# Segment factorisation of one-body coupling coefficients

## 1. Premises and conventions

Take orthonormal orbitals $1,\dots,n$, called levels, with creation operators $a^\dagger_{k\sigma}$ and $\sigma=\uparrow,\downarrow$. They obey the fermion anticommutation rules. The one-body operator is

$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad p<q .$$

It moves one electron from level $q$ to level $p$ and commutes with every component of the total spin.

A **walk** $m$ is a list of steps $d_1,\dots,d_n$. After level $k$ it has reached electron number $N_k$ and spin $S_k=b_k/2$, starting from $N_0=b_0=0$, with all $b_k\ge 0$.

| $d_k$ | $n_k=N_k-N_{k-1}$ | $b_k-b_{k-1}$ |
|---|---|---|
| 0 | 0 | 0 |
| 1 | 1 | $+1$ |
| 2 | 1 | $-1$ |
| 3 | 2 | 0 |

The state $|m_k,M\rangle=A_{k,M}|0\rangle$ of the first $k$ levels is built by a string $A_{k,M}$ of creation operators, with level 1 leftmost and $A_0=1$:

- $d_k=0$: $A_{k,M}=A_{k-1,M}$.
- $d_k=3$: $A_{k,M}=A_{k-1,M}\,a^\dagger_{k\uparrow}a^\dagger_{k\downarrow}$.
- $d_k=1,2$: $A_{k,M}=\sum_s\langle S_{k-1},M-s;\tfrac12 s|S_kM\rangle\,A_{k-1,M-s}\,a^\dagger_{ks}$.

The coefficients are Clebsch–Gordan coefficients in the Condon–Shortley phase, with the accumulated spin first. For a spin $S$ coupled to $\tfrac12$ they are

| total spin | $s=+\tfrac12$ | $s=-\tfrac12$ |
|---|---|---|
| $S+\tfrac12$ | $\sqrt{\frac{S+M+1/2}{2S+1}}$ | $\sqrt{\frac{S-M+1/2}{2S+1}}$ |
| $S-\tfrac12$ | $-\sqrt{\frac{S-M+1/2}{2S+1}}$ | $\sqrt{\frac{S+M+1/2}{2S+1}}$ |

The four states of one level form two singlets (empty, full) and one doublet. Coupling them level by level is a unitary change of basis, so the walks with all their $M$ form a complete orthonormal set.

Primes mark the bra walk $m'$. Write $\Delta_k=b'_k-b_k$; in every formula $b_k$ belongs to the ket.

**Claim.** For $p<q$, the element $\langle m'|E_{pq}|m\rangle$ between states of equal $M$ vanishes unless

- $d'_k=d_k$ for $k<p$ and $k>q$, with $N'_k=N_k$ and $b'_k=b_k$ for $k<p$ and $k\ge q$;
- $N'_k=N_k+1$ and $\Delta_k=\pm1$ for $p\le k<q$.

If these hold, it is a product of one factor $W_k$ for each level $p\le k\le q$, and each factor depends on its place (start, middle, end) and on $d'_k,d_k,\Delta_k,b_k$. The derivation supplies the factors.

## 2. Levels outside the range

**Predict.** What does $E_{pq}$ do to the steps above level $q$?

Let $X$ be a string built from levels above $q$. Both operators in $E_{pq}$ act on other orbitals, and their product is even, so $E_{pq}X|0\rangle=XE_{pq}|0\rangle=0$. Hence $E_{pq}$ acts on the front part $A_{q,M}$ alone. As a spin scalar it gives

$$E_{pq}|m_q,M\rangle=\sum_{m'_q}e(m'_q,m_q)\,|m'_q,M\rangle ,$$

with $S'_q=S_q$, $N'_q=N_q$, and numbers $e$ that do not depend on $M$. The later couplings use the same coefficients on both sides of this equation. The later steps therefore coincide, and the full element equals $e(m'_q,m_q)$.

Below level $p$ the string $A_{p-1}$ is untouched, since $a^\dagger_{p\sigma}$ and $a_{q\sigma}$ pass through it with a sign. Orthonormality of the states of levels $1,\dots,p-1$ then forces $m'_{p-1}=m_{p-1}$.

## 3. Cutting the operator in two

The annihilator has to reach level $q$. It passes $N_{q-1}$ creation operators of the ket:

$$a^\dagger_{p\sigma}a_{q\sigma}A_{q-1,M}\cdots=(-1)^{N_{q-1}}\,a^\dagger_{p\sigma}A_{q-1,M}\,a_{q\sigma}\cdots$$

So the first $q-1$ levels feel the operator $a^\dagger_{p\sigma}$ by itself.

**Predict.** Which spins $S'_k$ can $a^\dagger_{p\sigma}$ reach from $S_k$?

The commutators $[S_z,a^\dagger_{p\sigma}]=\sigma a^\dagger_{p\sigma}$ (with $\sigma=\pm\tfrac12$), $[S_+,a^\dagger_{p\downarrow}]=a^\dagger_{p\uparrow}$, $[S_-,a^\dagger_{p\uparrow}]=a^\dagger_{p\downarrow}$ and $[S_+,a^\dagger_{p\uparrow}]=[S_-,a^\dagger_{p\downarrow}]=0$ show that the pair is a spherical tensor of rank $\tfrac12$. The Wigner–Eckart theorem gives, for $p\le k<q$,

$$\langle m'_kM'|a^\dagger_{p\sigma}|m_kM\rangle=(-1)^{N_{p-1}}\,G_k\,\langle S_kM;\tfrac12\sigma|S'_kM'\rangle .\tag{1}$$

Hence $S'_k=S_k\pm\tfrac12$, that is, $\Delta_k=\pm1$, and $N'_k=N_k+1$. The sign in front is taken out because $a^\dagger_{p\sigma}$ must pass $A_{p-1}$ to reach its own level.

Multiply (1) by the Clebsch–Gordan coefficient and sum over $M$ and $\sigma$ at fixed $M'$. Their orthonormality gives

$$(-1)^{N_{p-1}}G_k=\sum_{M\sigma}\langle S_kM;\tfrac12\sigma|S'_kM'\rangle\,\langle m'_kM'|a^\dagger_{p\sigma}|m_kM\rangle .\tag{2}$$

The remaining task is to find $w_p=G_p$, the ratios in $G_k=w_kG_{k-1}$, and the closing factor $w_q$. The two signs combine to

$$(-1)^{N_{q-1}+N_{p-1}}=\prod_{k=p}^{q-1}(-1)^{n_k},$$

so they also split into one factor per level. With $W_k=(-1)^{n_k}w_k$ for $k<q$ and $W_q=w_q$, the element is $\prod_{k=p}^{q}W_k$.

## 4. Two vectors that do all the work

Couple a spin $S=\beta/2$ to a first spin $\tfrac12$, giving $T=S\pm\tfrac12$, and then to a second spin $\tfrac12$, giving a total $J$. For $J=S$ both values of $T$ are possible if $\beta>0$, and $T=S+\tfrac12$ alone if $\beta=0$.

Take $M_J=S$. The product states are, with arrows for the first and second spin in that order,

$$e_1=|S-1\rangle\uparrow\uparrow,\quad e_2=|S\rangle\downarrow\uparrow,\quad e_3=|S\rangle\uparrow\downarrow .$$

**Predict.** Write the two coupled states in this basis before reading on.

For $T=S+\tfrac12$, the second coupling gives

$$u_+=-\tfrac{1}{\sqrt{\beta+2}}\,|T,S-\tfrac12\rangle\uparrow+\sqrt{\tfrac{\beta+1}{\beta+2}}\,|T,T\rangle\downarrow .$$

Here $|T,S-\tfrac12\rangle=\sqrt{\tfrac{\beta}{\beta+1}}|S-1\rangle\uparrow+\tfrac{1}{\sqrt{\beta+1}}|S\rangle\downarrow$ and $|T,T\rangle=|S\rangle\uparrow$. For $T=S-\tfrac12$, the second coupling is the stretched one, $|T,T\rangle\uparrow$. Therefore

$$u_+=\left(-\sqrt{\tfrac{\beta}{(\beta+1)(\beta+2)}},\;-\tfrac{1}{\sqrt{(\beta+1)(\beta+2)}},\;\sqrt{\tfrac{\beta+1}{\beta+2}}\right),$$

$$u_-=\left(-\tfrac{1}{\sqrt{\beta+1}},\;\sqrt{\tfrac{\beta}{\beta+1}},\;0\right).$$

Let $P$ exchange the two spins $\tfrac12$. It keeps $e_1$ and swaps $e_2$ with $e_3$. Direct multiplication gives

$$\langle u_+|P|u_+\rangle=\frac{\beta-2(\beta+1)}{(\beta+1)(\beta+2)}=-\frac1{\beta+1},\qquad \langle u_-|P|u_-\rangle=\frac1{\beta+1},$$

$$\langle u_-|P|u_+\rangle=\sqrt{\tfrac{\beta}{\beta+2}}\left(\tfrac1{\beta+1}+1\right)=\frac{\sqrt{\beta(\beta+2)}}{\beta+1}.\tag{3}$$

For $J=S\pm1$ there is one path. The two spins $\tfrac12$ must then form a triplet, since a singlet would leave $J=S$. A triplet is symmetric, so $P=1$.

## 5. The start, $k=p$

The spin below is $S=S_{p-1}$, with $\beta=b_{p-1}$.

**Empty ket level.** With $d_p=0$, $a^\dagger_{p\sigma}A_{p-1,M}=(-1)^{N_{p-1}}A_{p-1,M}a^\dagger_{p\sigma}$. The sum in (2) is the very coupling that defines the bra state with $d'_p=1$ or $2$. Hence $w_p=1$.

**Singly occupied ket level.** Now $d'_p=3$ and $S'_p=S$. The electron already present is the first spin $s$, the created one is the second spin $\sigma$.

**Predict.** Which of $e_1,e_2,e_3$ overlap with $a^\dagger_{p\uparrow}a^\dagger_{p\downarrow}$, and with which signs?

The product is $a^\dagger_{p\sigma}a^\dagger_{ps}$. For $e_1$ it vanishes. For $e_2$ it is $a^\dagger_{p\uparrow}a^\dagger_{p\downarrow}$, with sign $+$. For $e_3$ it is $a^\dagger_{p\downarrow}a^\dagger_{p\uparrow}$, with sign $-$. So $w_p$ is the second component minus the third:

$$d_p=1:\; w_p=-\frac{1+(\beta+1)}{\sqrt{(\beta+1)(\beta+2)}}=-\sqrt{\frac{\beta+2}{\beta+1}}=-\sqrt{\frac{b_p+1}{b_p}},$$

$$d_p=2:\; w_p=\sqrt{\frac{\beta}{\beta+1}}=\sqrt{\frac{b_p+1}{b_p+2}} .$$

The last forms use $b_p=\beta+1$ and $b_p=\beta-1$. A full level, $d_p=3$, gives zero, because it can take no further electron.

## 6. The middle, $p<k<q$

The operator does not touch level $k$, so $n'_k=n_k$. For $n_k=0$ or $2$ the level carries no spin, the couplings are unchanged, and $w_k=1$.

For $n_k=1$, insert the definitions of bra and ket into (2) and use (1) for level $k-1$. The common sign cancels, and

$$w_k=\sum\langle S_{k-1}M_1;\tfrac12s|S_kM\rangle\langle S_kM;\tfrac12\sigma|S'_kM'\rangle\,\langle S_{k-1}M_1;\tfrac12\sigma|S'_{k-1}M'_1\rangle\langle S'_{k-1}M'_1;\tfrac12s|S'_kM'\rangle ,$$

where the sum runs over all projections except $M'$.

**Predict.** Which matrix element of Section 4 is this?

The ket couples the level-$k$ spin $s$ first and the created spin $\sigma$ second. The bra couples them in the opposite order. The sum is therefore the element of $P$ between intermediate spin $S'_{k-1}$ in the bra and $S_k$ in the ket, with $S=S_{k-1}$, $\beta=b_{k-1}$ and $J=S'_k$.

- $d'_k=d_k=1$, $\Delta_k=+1$: then $b'_k=\beta+2$, so $J=S+1$ and $w_k=1$.
- $d'_k=d_k=1$, $\Delta_k=-1$: then $J=S$, with bra $u_-$ and ket $u_+$. With $\beta=b_k-1$, $w_k=\sqrt{(b_k-1)(b_k+1)}/b_k$.
- $d'_k=d_k=2$, $\Delta_k=-1$: then $b'_k=\beta-2$, so $J=S-1$ and $w_k=1$.
- $d'_k=d_k=2$, $\Delta_k=+1$: then $J=S$, with bra $u_+$ and ket $u_-$. With $\beta=b_k+1$, $w_k=\sqrt{(b_k+1)(b_k+3)}/(b_k+2)$.
- $d'_k=2$, $d_k=1$: the difference falls from $\Delta_{k-1}=+1$ to $\Delta_k=-1$. Both states are $u_+$, and $w_k=-1/b_k$.
- $d'_k=1$, $d_k=2$: the difference rises from $-1$ to $+1$. Both states are $u_-$, and $w_k=1/(b_k+2)$.

## 7. The end, $k=q$

**Singly occupied ket level.** Here $d'_q=0$ and $S'_{q-1}=S_q$. Removing the electron of spin $s$ and creating one of spin $s$ at level $p$ leaves

$$(-1)^{N_{q-1}}\sum_s\langle S_{q-1},M-s;\tfrac12s|S_qM\rangle\,a^\dagger_{ps}|m_{q-1},M-s\rangle .$$

Its overlap with $|m'_{q-1},M\rangle$ is the sum (2) for $k=q-1$. Hence $w_q=1$.

**Doubly occupied ket level.** Here $S_q=S_{q-1}=S$, and the bra has $d'_q=1$ or $2$. The created electron is now the first spin, and the electron left at level $q$ is the second.

**Predict.** Find the signs of $a_{q\sigma}a^\dagger_{q\uparrow}a^\dagger_{q\downarrow}|0\rangle$ for both $\sigma$.

For $\sigma=\uparrow$ the result is $a^\dagger_{q\downarrow}|0\rangle$, which belongs to $e_3$. For $\sigma=\downarrow$ it is $-a^\dagger_{q\uparrow}|0\rangle$, which belongs to $e_2$. So $w_q$ is the third component minus the second, with $\beta=b_q$:

$$d'_q=2\;(\text{bra }u_+):\; w_q=\sqrt{\frac{b_q+2}{b_q+1}},\qquad d'_q=1\;(\text{bra }u_-):\; w_q=-\sqrt{\frac{b_q}{b_q+1}} .$$

An empty level, $d_q=0$, gives zero.

## 8. The result

Attach $(-1)^{n_k}$ to the start and middle factors. For walks that meet the conditions of Section 1,

$$\boxed{\langle m'|E_{pq}|m\rangle=\prod_{k=p}^{q}W_k(d'_k,d_k,\Delta_k,b_k)}$$

with $b=b_k$ and

| place | $d'_k\,d_k$ | $\Delta_k$ | $W_k$ |
|---|---|---|---|
| start | 1 0 | $+1$ | $1$ |
| start | 2 0 | $-1$ | $1$ |
| start | 3 1 | $-1$ | $\sqrt{(b+1)/b}$ |
| start | 3 2 | $+1$ | $-\sqrt{(b+1)/(b+2)}$ |
| middle | 0 0 or 3 3 | $\pm1$ | $1$ |
| middle | 1 1 | $+1$ | $-1$ |
| middle | 1 1 | $-1$ | $-\sqrt{(b-1)(b+1)}/b$ |
| middle | 2 2 | $-1$ | $-1$ |
| middle | 2 2 | $+1$ | $-\sqrt{(b+1)(b+3)}/(b+2)$ |
| middle | 2 1 | $-1$ | $1/b$ |
| middle | 1 2 | $+1$ | $-1/(b+2)$ |
| end | 0 1 or 0 2 | $0$ | $1$ |
| end | 1 3 | $0$ | $-\sqrt{b/(b+1)}$ |
| end | 2 3 | $0$ | $\sqrt{(b+2)/(b+1)}$ |

Step pairs missing from the table give zero.

**Predict.** How do you get the elements of $E_{qp}$ without a new derivation?

Since $E_{qp}=E_{pq}^\dagger$ and all factors are real, $\langle m'|E_{qp}|m\rangle=\langle m|E_{pq}|m'\rangle$. Use the same table with the two walks exchanged, so that $b$ is read from $m'$. For $p=q$ the operator counts electrons, and $\langle m'|E_{pp}|m\rangle=n_p\,\delta_{m'm}$.

## 9. Illustration: charge transfer in a Cu–O–Cu bridge

Consider a model Cu–O–Cu bridge in a copper-oxide memory film, with one $d$ orbital on each Cu and one $p$ orbital on O. Number them $d_L=1$, $d_R=2$, $p=3$, and place four electrons in them. The Hamiltonian has orbital energies $\epsilon_d,\epsilon_p$, on-site repulsions $U_d,U_p$ for double occupation, and the hopping term

$$t\,(E_{13}+E_{31}+E_{23}+E_{32}) .$$

Set the energy of $d_L^1d_R^1p^2$ to zero. Moving one electron from $p$ to a $d$ orbital costs $\Gamma=\epsilon_d-\epsilon_p+U_d-U_p$. The configuration $d_L^2d_R^2p^0$ lies at $2\Gamma+U_p$, and $d_L^2d_R^0p^2$ and its mirror image lie at $U_d$.

The assumed parameters are $\Gamma=$ 3 eV, $t=$ 1 eV, $U_d=$ 8 eV and $U_p=$ 4 eV.

**Predict.** The transfer $p\to d_L$ crosses the singly occupied level $d_R$. Which middle factors enter for the singlet and for the triplet?

Singlet, $(1,2,3)\to(3,1,2)$: the ket has $b=(1,0,0)$ and the bra $b'=(0,1,0)$, so $\Delta_1=-1$ and $\Delta_2=+1$. Then

$$\langle E_{13}\rangle=\sqrt2\cdot\left(-\tfrac12\right)\cdot\sqrt2=-1 .$$

Triplet, $(1,1,3)\to(3,1,1)$: the ket has $b=(1,2,2)$ and the bra $b'=(0,1,2)$, so $\Delta_1=\Delta_2=-1$. Then

$$\langle E_{13}\rangle=\sqrt2\cdot\left(-\tfrac{\sqrt3}{2}\right)\cdot\left(-\sqrt{\tfrac23}\right)=1 .$$

The table gives the other elements in the same way. In the order $(1,2,3)$, $(3,1,2)$, $(1,3,2)$, $(3,3,0)$, $(3,0,3)$, $(0,3,3)$ the singlet matrix is

$$H_S=\begin{pmatrix}0&-t&-t&0&0&0\\-t&\Gamma&0&\sqrt2t&\sqrt2t&0\\-t&0&\Gamma&\sqrt2t&0&\sqrt2t\\0&\sqrt2t&\sqrt2t&2\Gamma+U_p&0&0\\0&\sqrt2t&0&0&U_d&0\\0&0&\sqrt2t&0&0&U_d\end{pmatrix}.$$

In the order $(1,1,3)$, $(3,1,1)$, $(1,3,1)$ the triplet matrix and its lowest eigenvalue are

$$H_T=\begin{pmatrix}0&t&-t\\t&\Gamma&0\\-t&0&\Gamma\end{pmatrix},\qquad E_T=\frac{\Gamma-\sqrt{\Gamma^2+8t^2}}2 .$$

Diagonalisation gives $E_S=$ −0.6559 eV for the lowest singlet and $E_T=$ −0.5616 eV for the lowest triplet. The singlet lies lower, and the model's singlet–triplet gap is $E_T-E_S=$ 94.3 meV.

The lowest singlet energy $E_S$ is compared with the lowest triplet energy $E_T$ as the hopping $t$ varies, with $\Gamma=$ 3 eV, $U_d=$ 8 eV and $U_p=$ 4 eV held fixed. Both energies fall as $t$ grows, but the singlet falls faster, so the gap between the curves widens. The vertical line marks the value $t=$ 1 eV used above.

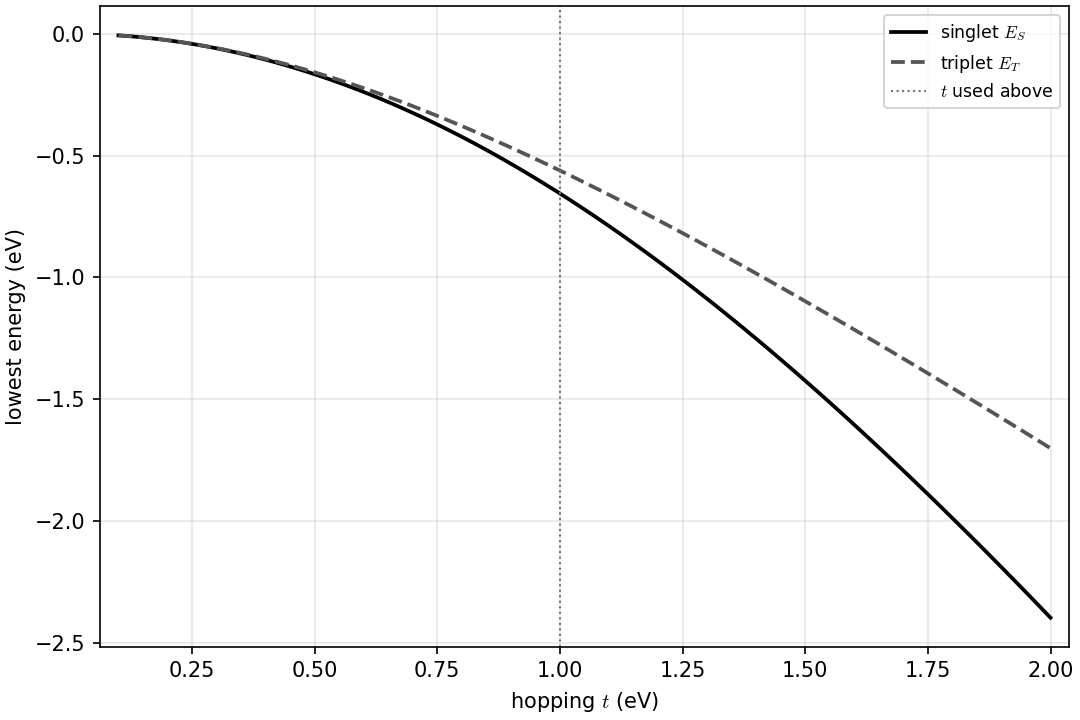

